# Appendix: Maximum oscillation frequency of the FET equivalent circuit

## Circuit, conventions and result

The small-signal circuit has the source terminal common to both ports. Port 1 is the gate and port 2 is the drain. Terminal currents count as positive when they flow into the device. Phasors vary as $e^{j\omega t}$ with $\omega=2\pi f$, and their amplitudes are rms values, so the mean power absorbed by a branch is $\mathrm{Re}(V^*I)$. The elements are:

- $R_g$ from the gate terminal to the inner gate node;
- $C_{gs}$ in series with $R_i$, from the inner gate to the inner source node, with $v$ the voltage across $C_{gs}$ alone;
- $C_{gd}$ from the inner gate to the drain;
- a controlled current $g_m v$ and a conductance $g_{ds}$, both from the drain to the inner source, with $V$ the voltage between these two nodes;
- $R_s$ from the inner source to the source terminal.

All elements are constants, $g_m$ is real, $g_m$, $g_{ds}$, $C_{gs}$ are positive and the others are non-negative. At least one resistance is positive, with $R_i+R_s>0$ if $R_g=0$.

Mason's unilateral gain of a two-port with impedance matrix $Z$ and $R_{kl}=\mathrm{Re}\,Z_{kl}$ is

$$U=\frac{|Z_{21}-Z_{12}|^2}{4\,(R_{11}R_{22}-R_{12}R_{21})}.\tag{1}$$

The frequency $f_{max}$ is defined by the low-frequency law $U\to(f_{max}/f)^2$. The cut-off frequency is that of the inner device, $f_T=g_m/[2\pi(C_{gs}+C_{gd})]$. Four abbreviations shorten the algebra:

$$C_t=C_{gs}+C_{gd},\quad K=g_{ds}C_t+g_mC_{gd},\quad \rho=R_i+R_s+g_{ds}R_iR_s,\quad q=1+j\omega R_iC_{gs}.$$

Both routes below lead to

$$\frac1U=\frac{4\omega^2}{g_m^2}\Big[C_{gs}^2g_{ds}\rho+R_gK(C_t+R_sK)+\omega^2R_gC_{gs}^2C_{gd}^2(1+g_{ds}R_i)\rho\Big].\tag{2}$$

The last term is of fourth order in $\omega$. With $g'=g_{ds}+2\pi f_TC_{gd}=K/C_t$, the second-order terms give

$$f_{max}=\frac{f_T}{2\sqrt{\left(\dfrac{C_{gs}}{C_t}\right)^2g_{ds}\,\rho+R_g\,g'(1+R_sg')}}.\tag{3}$$

A shorter form follows when $C_{gd}/C_{gs}$ and $g_{ds}/g_m$ tend to zero in proportion, with $g_m$, $C_{gs}$ and the resistances fixed. To first order in these small ratios, the sum under the root is $g_{ds}(R_i+R_s)+R_gg'$, so that

$$f_{max}\simeq\frac{f_T}{2\sqrt{g_{ds}(R_g+R_i+R_s)+2\pi f_TR_gC_{gd}}}.\tag{4}$$

The ratio of (3) to (4) tends to one in this limit. For the intrinsic unilateral device, $R_g=R_s=0$ and $C_{gd}=0$, both become

$$f_{max}=\frac{f_T}{2\sqrt{R_ig_{ds}}}.\tag{5}$$

## Route 1: impedance matrix

**Inner device.** Without $R_g$ and $R_s$, the admittance parameters are

$$Y_{11}=\frac{j\omega C_{gs}}{q}+j\omega C_{gd},\quad Y_{12}=-j\omega C_{gd},\quad Y_{21}=\frac{g_m}{q}-j\omega C_{gd},\quad Y_{22}=g_{ds}+j\omega C_{gd}.$$

In the determinant $D=Y_{11}Y_{22}-Y_{12}Y_{21}$ the terms in $C_{gd}^2$ cancel, and

$$qD=j\omega K-\omega^2C_{gs}C_{gd}(1+g_{ds}R_i).\tag{6}$$

Since $K>0$, $D$ does not vanish for $\omega>0$, and the inverse $Y^{-1}$ exists.

**Series resistances.** The gate current crosses $R_g$, and the sum of both terminal currents crosses $R_s$. Hence

$$Z=Y^{-1}+\begin{pmatrix}R_g+R_s&R_s\\R_s&R_s\end{pmatrix}.$$

The added matrix is symmetric, so it drops out of the numerator of (1):

$$Z_{21}-Z_{12}=-\frac{Y_{21}-Y_{12}}{D}=-\frac{g_m}{qD}.$$

Therefore

$$\frac1U=\frac{4}{g_m^2}\,|qD|^2\det(\mathrm{Re}\,Z).\tag{7}$$

**The determinant.** Let $A=\mathrm{Re}(Y^{-1})$. Expansion of the two-by-two determinant gives

$$\det(\mathrm{Re}\,Z)=\det A+R_s(A_{11}+A_{22}-A_{12}-A_{21})+R_gA_{22}+R_gR_s.\tag{8}$$

Each term is now multiplied by $|qD|^2$.

*First term.* With the asterisk denoting the complex conjugate without transposition, $Y^{-1}+(Y^*)^{-1}=Y^{-1}(Y+Y^*)(Y^*)^{-1}$. Taking determinants gives $\det A=\det(\mathrm{Re}\,Y)/|D|^2$. Since $\mathrm{Re}\,Y_{12}=0$ and $\mathrm{Re}\,Y_{11}=\omega^2C_{gs}^2R_i/|q|^2$,

$$|qD|^2\det A=\omega^2C_{gs}^2R_ig_{ds}.$$

*Second term.* The combination of elements of $A$ is the real part of $\Sigma/D$, where $\Sigma$ is the sum of all four admittance parameters and

$$q\Sigma=g_m+g_{ds}+j\omega C_{gs}(1+g_{ds}R_i).$$

With (6),

$$\mathrm{Re}[q\Sigma(qD)^*]=\omega^2C_{gs}(1+g_{ds}R_i)\,[K-(g_m+g_{ds})C_{gd}]=\omega^2C_{gs}^2g_{ds}(1+g_{ds}R_i).$$

*Third term.* Here $A_{22}=\mathrm{Re}(Y_{11}/D)$ and $qY_{11}=j\omega C_t-\omega^2R_iC_{gs}C_{gd}$, so

$$\mathrm{Re}[qY_{11}(qD)^*]=\omega^2C_tK+\omega^4C_{gs}^2C_{gd}^2R_i(1+g_{ds}R_i).$$

*Fourth term.* From (6),

$$|qD|^2=\omega^2K^2+\omega^4C_{gs}^2C_{gd}^2(1+g_{ds}R_i)^2.$$

The first term plus $R_s$ times the second is $\omega^2C_{gs}^2g_{ds}\rho$. The third and fourth terms, with their factors $R_g$ and $R_gR_s$, supply $\omega^2R_gK(C_t+R_sK)$. Their fourth-order parts combine through $R_i+R_s(1+g_{ds}R_i)=\rho$. Insertion in (7) gives (2), and its second-order part gives (3).

## Route 2: power balance inside the circuit

This route uses neither $Y$ nor its inverse. It describes each state of the circuit by the two inner voltages $x=(v,V)^T$ and adds up the power absorbed by the branches.

**From power to gain.** Capacitors absorb no mean power. By Tellegen's theorem, the power entering at the terminals is the sum over the resistive branches and the controlled source. It is a Hermitian form, $P=x^\dagger Hx$. The terminal currents are linear in the inner voltages, $I=Tx$, and $P=\tfrac12I^\dagger(Z+Z^\dagger)I$. Hence

$$\det H=|\det T|^2\left[R_{11}R_{22}-\tfrac14|Z_{12}+Z_{21}^*|^2\right].$$

The identity $|Z_{12}+Z_{21}^*|^2=|Z_{21}-Z_{12}|^2+4R_{12}R_{21}$ and definition (1) turn this into

$$\det H=\tfrac14\,|\det T|^2\,|Z_{21}-Z_{12}|^2\left(\frac1U-1\right).\tag{9}$$

The prefactor follows from Tellegen's theorem for two states $a$ and $b$ of the same circuit. The sum of $V_aI_b-V_bI_a$ over the ports equals the same sum over all branches. At the ports it is $(Z_{21}-Z_{12})\det T\,(v_aV_b-V_av_b)$. Resistors and capacitors contribute zero. The controlled source contributes $g_m(V_av_b-V_bv_a)$. Comparison gives $(Z_{21}-Z_{12})\det T=-g_m$, and therefore

$$\det H=\frac{g_m^2}{4}\left(\frac1U-1\right).\tag{10}$$

**The branches.** Each dissipative branch absorbs $r\,|\alpha v+\beta V|^2$, with the following coefficients.

| Branch | $r$ | $\alpha$ | $\beta$ |
|---|---|---|---|
| output conductance | $g_{ds}$ | $0$ | $1$ |
| channel resistance | $R_i$ | $j\omega C_{gs}$ | $0$ |
| source resistance | $R_s$ | $g_m+j\omega C_{gs}$ | $g_{ds}$ |
| gate resistance | $R_g$ | $j\omega C_t-\omega^2R_iC_{gs}C_{gd}$ | $-j\omega C_{gd}$ |

The last row is the gate current $j\omega C_{gs}v+j\omega C_{gd}(qv-V)$. The controlled source absorbs $g_m\mathrm{Re}(v^*V)$.

Let $B$ be the matrix of the four dissipative branches alone. The source adds $g_m/2$ to both off-diagonal elements, so

$$\det H=\det B-g_m\,\mathrm{Re}\,B_{12}-\frac{g_m^2}{4}.\tag{11}$$

**Evaluation.** The element $B_{12}$ is the sum of $r\alpha^*\beta$, which gives

$$-g_m\mathrm{Re}\,B_{12}=-g_m^2g_{ds}R_s+\omega^2g_mR_gC_tC_{gd}.$$

By the Cauchy–Binet formula, $\det B$ is the sum over pairs of branches of $r_kr_l|\alpha_k\beta_l-\alpha_l\beta_k|^2$. The six pairs are:

| Pair | Contribution to $\det B$ |
|---|---|
| $g_{ds},R_i$ | $g_{ds}R_i\,\omega^2C_{gs}^2$ |
| $g_{ds},R_s$ | $g_{ds}R_s\,(g_m^2+\omega^2C_{gs}^2)$ |
| $g_{ds},R_g$ | $g_{ds}R_g\,(\omega^2C_t^2+\omega^4R_i^2C_{gs}^2C_{gd}^2)$ |
| $R_i,R_s$ | $R_iR_s\,\omega^2C_{gs}^2g_{ds}^2$ |
| $R_i,R_g$ | $R_iR_g\,\omega^4C_{gs}^2C_{gd}^2$ |
| $R_s,R_g$ | $R_sR_g\,[\omega^2K^2+\omega^4C_{gs}^2C_{gd}^2(1+g_{ds}R_i)^2]$ |

The term $g_m^2g_{ds}R_s$ cancels between the second pair and $-g_m\mathrm{Re}\,B_{12}$. The terms in $\omega^2R_gC_t$ add to $\omega^2R_gC_tK$. Those in $\omega^2C_{gs}^2g_{ds}$ add to $\omega^2C_{gs}^2g_{ds}\rho$. The fourth-order terms add to $\omega^4R_gC_{gs}^2C_{gd}^2(1+g_{ds}R_i)\rho$. By (10) and (11), $1/U$ is $4/g_m^2$ times this total, which is (2) again.

**Limit of activity.** The diagonal element $H_{22}=g_{ds}(1+g_{ds}R_s)+\omega^2R_gC_{gd}^2$ is positive. If $U<1$, then $\det H>0$ and every non-zero state absorbs power, so the device cannot sustain a sinusoidal oscillation in a passive circuit. If $U>1$, then $\det H<0$ and some states deliver power. The boundary is the frequency $f_1$ at which $U=1$. Writing (2) as

$$\frac1U=\left(\frac f{f_{max}}\right)^2+b\left(\frac f{f_{max}}\right)^4,\qquad b=\frac{4(2\pi f_{max})^4}{g_m^2}R_gC_{gs}^2C_{gd}^2(1+g_{ds}R_i)\rho,$$

gives

$$f_1=f_{max}\sqrt{\frac{2}{1+\sqrt{1+4b}}}.\tag{12}$$

Thus $f_1=f_{max}$ if $R_gC_{gd}\rho=0$, and $f_1<f_{max}$ otherwise.

## Model of a T-gate GaAs MESFET

The gate length is 0.25 μm. The assumed gate width is 100 μm, and the assumed depletion depth is 50 nm. The static dielectric constant of GaAs is 12.87 at 300 K (compiled value, Rakita 2019). A parallel-plate model then gives $C_{gs}=$ 57.0 fF. The other parameters are assumed: $C_{gd}=$ 10 fF, $g_m=$ 25 mA/V, $g_{ds}=$ 2 mA/V, $R_i=$ 4 Ω and $R_s=$ 4 Ω. They give $f_T=$ 59.4 GHz.

The T-shaped gate is represented by an assumed $R_g=$ 2 Ω. An assumed $R_g=$ 8 Ω represents a gate with less metal cross-section, and $R_g=0$ is the limit of a lossless gate.

| $R_g$ (Ω) | $f_{max}$ from (3) (GHz) | $f_{max}$ from (4) (GHz) | $f_1$ from (12) (GHz) |
|---|---|---|---|
| 0 | 275 | 235 | 275 |
| 2 | 194 | 179 | 188 |
| 8 | 123 | 119 | 120 |

In all three rows (4) lies below (3). Replacing $(C_{gs}/C_t)^2$ by one raises the sum under the root by more than the dropped products of resistances lower it. For the T-gate at 100 GHz, (2) gives $U=$ 3.70, while the low-frequency law gives 3.78.

The step from (3) to the shorter form (4) is illustrated by plotting both values of $f_{max}$ against $R_g$, with $C_{gs}=$ 57.0 fF, $C_{gd}=$ 10 fF, $g_m=$ 25 mA/V, $g_{ds}=$ 2 mA/V, $R_i=$ 4 Ω and $R_s=$ 4 Ω held fixed. Both curves fall as $R_g$ grows. The short form stays below the full one over the plotted range, but the gap is widest for the lossless gate and narrows steadily with increasing $R_g$.

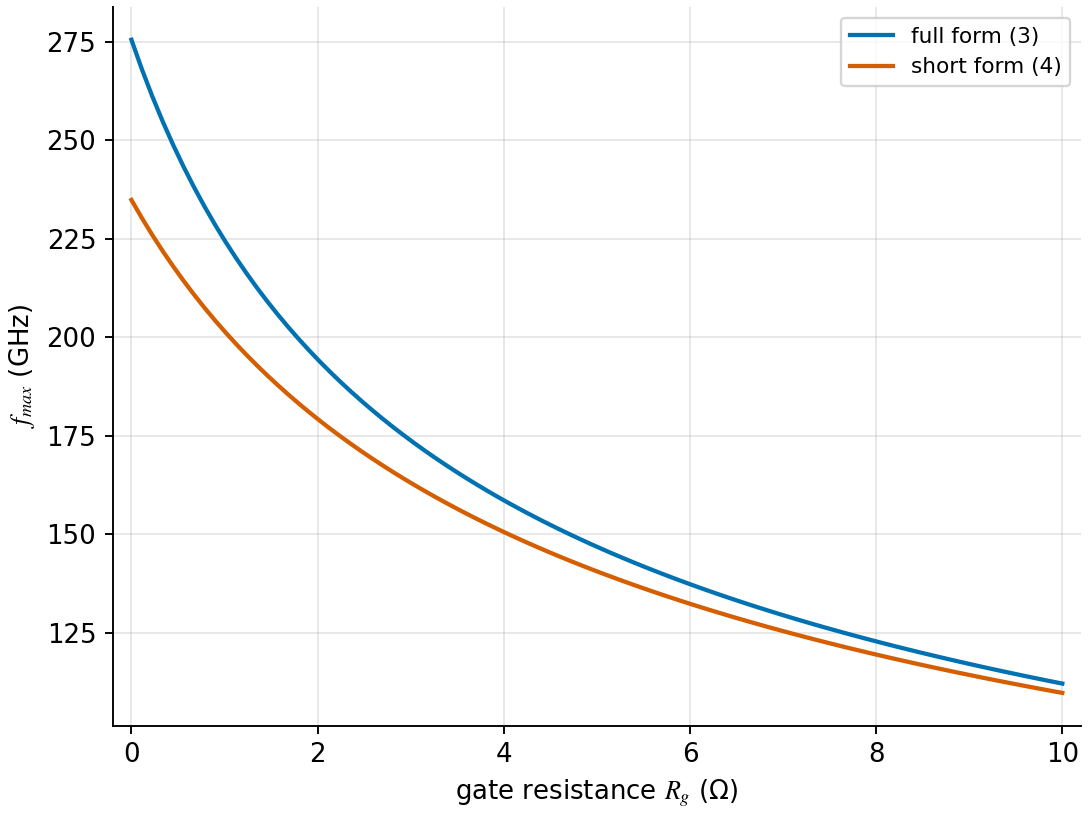

The $f_T$ in (3) and (4) belongs to the inner device. With the drain terminal shorted to the source terminal, the current gain is

$$\frac{I_2}{I_1}=-\frac{Z_{21}}{Z_{22}}=\frac{Y_{21}-R_sD}{Y_{11}+R_sD}\to\frac{g_m}{j\omega(C_t+R_sK)}\qquad(\omega\to0).$$

Its extrapolated unity-gain frequency is $f_T/(1+R_sg')$, here 58.1 GHz. A cut-off frequency obtained at the terminals must therefore be multiplied by $1+R_sg'$ before it enters (3).

## What each route assumes

Both routes assume a linear circuit of lumped, frequency-independent elements, a real $g_m$ without delay, no drain resistance and no capacitance directly between drain and source. Both take (1) as the definition of $U$. Equation (2) needs no expansion in frequency. Equation (3) keeps its second-order part, and (4) also needs the joint limit of small $C_{gd}/C_{gs}$ and $g_{ds}/g_m$.

Route 1 further assumes that the inner admittance matrix can be inverted and that $R_g$ and $R_s$ lie in series with the terminals, so that they add to the impedance matrix. It makes no use of a power theorem.

Route 2 assumes Kirchhoff's laws, through Tellegen's theorem, and a single non-reciprocal branch, the controlled source. It requires $g_m\neq0$ and the existence of $Z$. The signs of the elements enter when $f_1$ is read as the limit of activity, because that step uses $H_{22}>0$.